\paragraph{What is claimed.} A liquid is cooled at the constant rate $q=-dT/dt>0$. Its fictive temperature $T_f$ is the temperature at which the equilibrium liquid would have the present configuration. Let $\theta>0$ and
\begin{equation}
\frac{dT_f}{dt}=\frac{T-T_f}{\tau(T)},\qquad \tau(T)=\tau_r\,e^{-(T-T_r)/\theta}.
\label{eq:law}
\end{equation}
If cooling starts in equilibrium at $\tau\to0$ and runs on to $\tau\to\infty$, the frozen value obeys
\begin{equation}
q\,\tau(T_f)=\theta\,e^{\gamma},
\label{eq:claim}
\end{equation}
with $\gamma$ Euler's constant.

\paragraph{Two states suffice.} Let each site have a lower and an upper state, with a fraction $n$ of sites in the upper one. For $T_1\le T\le T_0$ take the non-negative rates
\begin{equation}
k_\uparrow=\frac{T-T_1}{(T_0-T_1)\,\tau},\qquad k_\downarrow=\frac{T_0-T}{(T_0-T_1)\,\tau}.
\end{equation}
Then $dn/dt=k_\uparrow(1-n)-k_\downarrow n=(n_{\rm eq}-n)/\tau$, with $n_{\rm eq}(T)=(T-T_1)/(T_0-T_1)$. Defining $T_f$ by $n=n_{\rm eq}(T_f)$ turns this into \eqref{eq:law}, because $n_{\rm eq}$ is linear in $T$. Equilibrium at the start $T_0$ means $n=1$.

\paragraph{Which clock to use.} Set $x=\theta/(q\tau)$. Then $dx/dt=-1/\tau$, so $x$ counts down during cooling. The lag $\delta=T_f-T$ obeys $d\delta/dt=q-\delta/\tau$, hence
\begin{equation}
\frac{d\delta}{dx}=\delta-\frac{\theta}{x}.
\end{equation}
With $\delta=0$ at $x_0=x(T_0)$ the solution is
\begin{equation}
T_f-T=\theta\,e^{x}\left[E_1(x)-E_1(x_0)\right],\qquad E_1(x)=\int_x^\infty\frac{e^{-y}}{y}\,dy.
\label{eq:sol}
\end{equation}

\paragraph{Where $\gamma$ enters.} Integration by parts gives
\begin{equation}
E_1(x)=-e^{-x}\ln x+\int_x^\infty e^{-y}\ln y\,dy .
\end{equation}
As $x\to0$ the last integral tends to $\Gamma'(1)=-\gamma$, so $E_1(x)+\ln x\to-\gamma$. Define $T_*$ by $q\tau(T_*)=\theta$, so that $T=T_*+\theta\ln x$. Continuing \eqref{eq:sol} to $x\to0$ gives
\begin{equation}
T_f=T_*-\theta\left[\gamma+E_1(x_0)\right],\qquad q\,\tau(T_f)=\theta\,e^{\gamma+E_1(x_0)} .
\label{eq:start}
\end{equation}
For $x_0\to\infty$, $E_1(x_0)\to0$ and \eqref{eq:claim} follows. The frozen $T_f$ then lies $\gamma\theta$ below $T_*$.

\paragraph{Numbers for two states.} A model ribbon, labelled $\mathrm{Ge_{15}Te_{85}}$, is cooled at 10⁶ K\,s$^{-1}$ from 560 K to 300 K. Its assumed parameters are $\tau_r=$ 100 s at $T_r=$ 400 K and $\theta=$ 8 K. They give $T_*=$ 530.73 K and $x_0=$ 38.8. Equation \eqref{eq:sol}, evaluated at the end temperature $T_1$, gives $T_f=$ 526.11 K and a frozen upper-state fraction $n=$ 0.870.

\paragraph{Comparison with the general statement.} This $T_f$ gives $q\tau(T_f)/\theta=$ 1.7811, while $e^{\gamma}=$ 1.7811.

\paragraph{``From equilibrium'' is not enough.} Start the same ribbon in equilibrium at 530 K, below $T_*$, and redefine the two-state rates with this $T_0$. Now $x_0=$ 0.913, and \eqref{eq:sol} gives $q\tau(T_f)/\theta=$ 2.2972. The excess over $e^{\gamma}$ is the factor $e^{E_1(x_0)}$ in \eqref{eq:start}. Since $E_1(x_0)>0$ at finite $x_0$, \eqref{eq:claim} holds for an equilibrium start only in the limit $x_0\to\infty$.

How far above $T_*$ must cooling start for \eqref{eq:claim} to be a good approximation? The plot shows the frozen $q\tau(T_f)/\theta$ against the starting temperature $T_0$, with $q=$ 10⁶ K\,s$^{-1}$, $\theta=$ 8 K, $\tau_r=$ 100 s, $T_r=$ 400 K and the end temperature $T_1=$ 300 K held fixed. The curve falls towards $e^{\gamma}$ as $T_0$ rises, and for a start only $\theta$ above $T_*$ the excess is already down to 1.9\,\%.

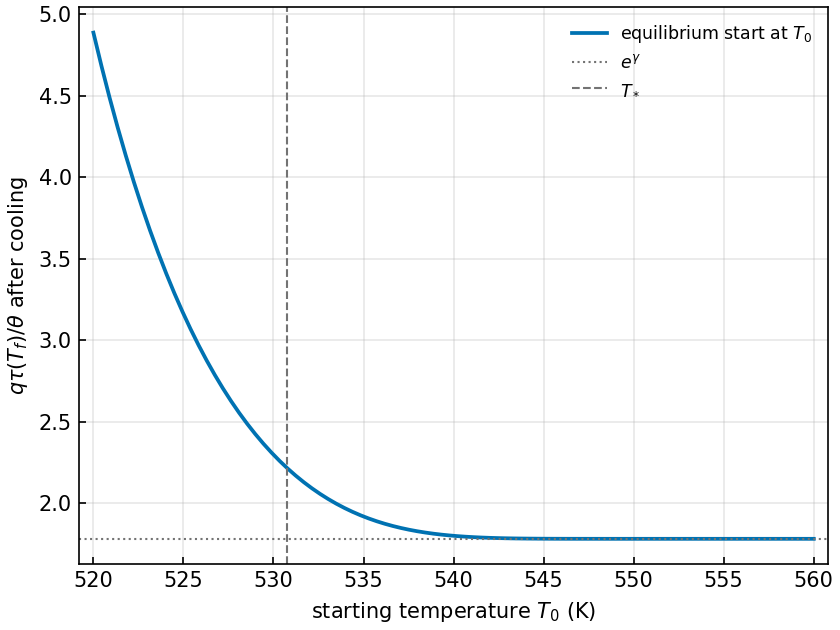

